Dear colleague,

Your thickness readings from a Co--Si couple fix how fast each silicide transports atoms, and they also set a lower bound on how thin each silicide can become in a new couple while Co and Si both remain. The readings below are made up for this exercise and rounded as data are. The anneals are isothermal and start without silicide.

\begin{center}
\begin{tabular}{ccc}
$t$ (h) & Co$_2$Si, $x_1$ ($\mu$m) & CoSi, $x_2$ ($\mu$m)\\ \hline
4.0 & 9.2 & 20.6\\
16.0 & 18.9 & 40.6\\
36.0 & 28.0 & 61.3
\end{tabular}
\end{center}

Each thickness has an independent standard error $\sigma$ of 0.3 $\mu$m; the times are exact.

\textbf{Model.} The planar stack is Co/Co$_2$Si/CoSi/Si, with no other silicide. Co crosses Co$_2$Si with flux $J_1=K_1/x_1$, and Si crosses CoSi with flux $J_2=K_2/x_2$, where $K_1,K_2>0$ are constant. At the middle interface, without a barrier, Co + CoSi $\to$ Co$_2$Si and Si + Co$_2$Si $\to$ 2 CoSi. With $n_i$ formula units per volume,
\begin{equation}
n_1\dot x_1=J_1-J_2,\qquad n_2\dot x_2=2J_2-J_1 .
\end{equation}
I take assumed densities $n_1$ = 3.0 × 10²² cm$^{-3}$ and $n_2$ = 4.5 × 10²² cm$^{-3}$, treated as exact.

\textbf{Inversion.} Insert $x_i=b_i\sqrt{t/t_0}$ with $t_0=1$ h and solve the two linear equations for the fluxes:
\begin{equation}
K_1=\frac{b_1(2n_1b_1+n_2b_2)}{2t_0},\qquad
K_2=\frac{b_2(n_1b_1+n_2b_2)}{2t_0}.
\end{equation}
Least squares gives, with $j$ numbering the anneals,
\begin{equation}
b_i=\frac{\sum_j x_{ij}\sqrt{t_j/t_0}}{\sum_j t_j/t_0},\qquad
\sigma_b=\frac{\sigma}{\sqrt{\sum_j t_j/t_0}} .
\end{equation}
Hence $b_1$ = 4.68 $\mu$m and $b_2$ = 10.2 $\mu$m, each with error 0.040 $\mu$m. To first order in the errors,
\begin{equation}
\begin{aligned}
\sigma_{K_1}&=\frac{\sigma_b}{2t_0}\sqrt{(4n_1b_1+n_2b_2)^2+(n_2b_1)^2},\\
\sigma_{K_2}&=\frac{\sigma_b}{2t_0}\sqrt{(n_1b_2)^2+(n_1b_1+2n_2b_2)^2}.
\end{aligned}
\end{equation}

\begin{center}
\begin{tabular}{ccc}
 & value (cm$^{-1}$ s$^{-1}$) & standard error (cm$^{-1}$ s$^{-1}$)\\ \hline
$K_1$ & 4.81 × 10¹² & 5.8 × 10¹⁰\\
$K_2$ & 8.50 × 10¹² & 6.1 × 10¹⁰
\end{tabular}
\end{center}

The errors of $K_1$ and $K_2$ are correlated, so I propagate their ratio $\rho=K_1/K_2$ directly from $r=b_1/b_2$. With $\nu=n_1/n_2$,
\begin{equation}
\rho=\frac{r(1+2\nu r)}{1+\nu r},\qquad
\sigma_\rho=\frac{1+4\nu r+2\nu^2r^2}{(1+\nu r)^2}\,
\frac{\sigma_b}{b_2}\sqrt{1+r^2},
\end{equation}
so $\rho$ = 0.566 with error 0.0061.

\textbf{Can a layer vanish?} Start a new couple with both silicides present. Co$_2$Si grows whenever $x_1<\rho x_2$, and CoSi grows whenever $x_2<2x_1/\rho$. Adding the rate equations gives $n_1\dot x_1+n_2\dot x_2=J_2>0$, so $n_1x_1+n_2x_2$ never falls below its initial value $S$. Therefore $x_2\ge(S-n_1x_1)/n_2$, and Co$_2$Si must grow whenever it is thinner than
\begin{equation}
x_1^*=\frac{\rho S}{n_2+\rho n_1},\qquad
\sigma_{x_1^*}=\frac{n_2S}{(n_2+\rho n_1)^2}\,\sigma_\rho .
\end{equation}
The same argument makes CoSi grow below $x_2^*=2S/(2n_2+\rho n_1)$. While Co and Si both remain, each thickness thus stays at or above the smaller of $x_i(0)$ and $x_i^*$: neither silicide can be consumed completely.

For example, start with 30.0 $\mu$m of Co$_2$Si and 20.0 $\mu$m of CoSi. Since $\rho x_2$ = 11.3 $\mu$m is less than $x_1$, Co$_2$Si thins at first. It cannot become thinner than $x_1^*$ = 16.4 $\mu$m, a bound whose error from your readings is 0.13 $\mu$m.

Co$_2$Si thins only until the couple's path meets the line $x_1=\rho x_2$, then grows again, and it stays well above the bound $x_1^*$ throughout. The plot shows $x_1$ against $x_2$ from the integrated rate equations while Co and Si both remain, starting at 30.0 $\mu$m of Co$_2$Si and 20.0 $\mu$m of CoSi, with $\rho$ = 0.566 and $\nu$ = 0.667 held fixed.

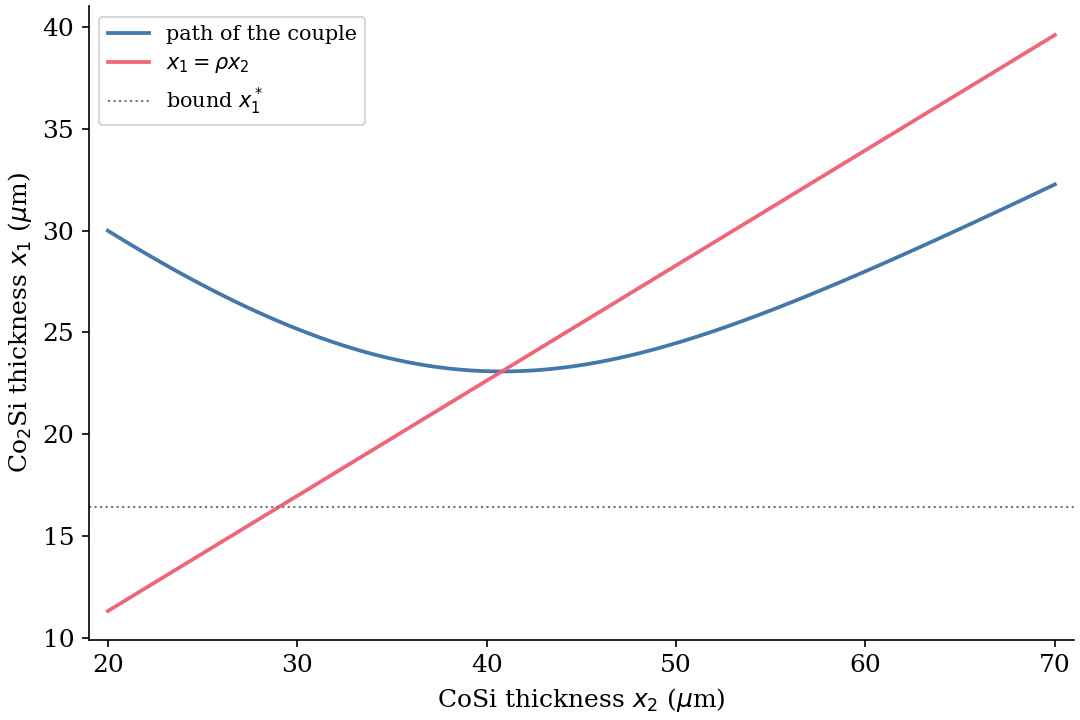

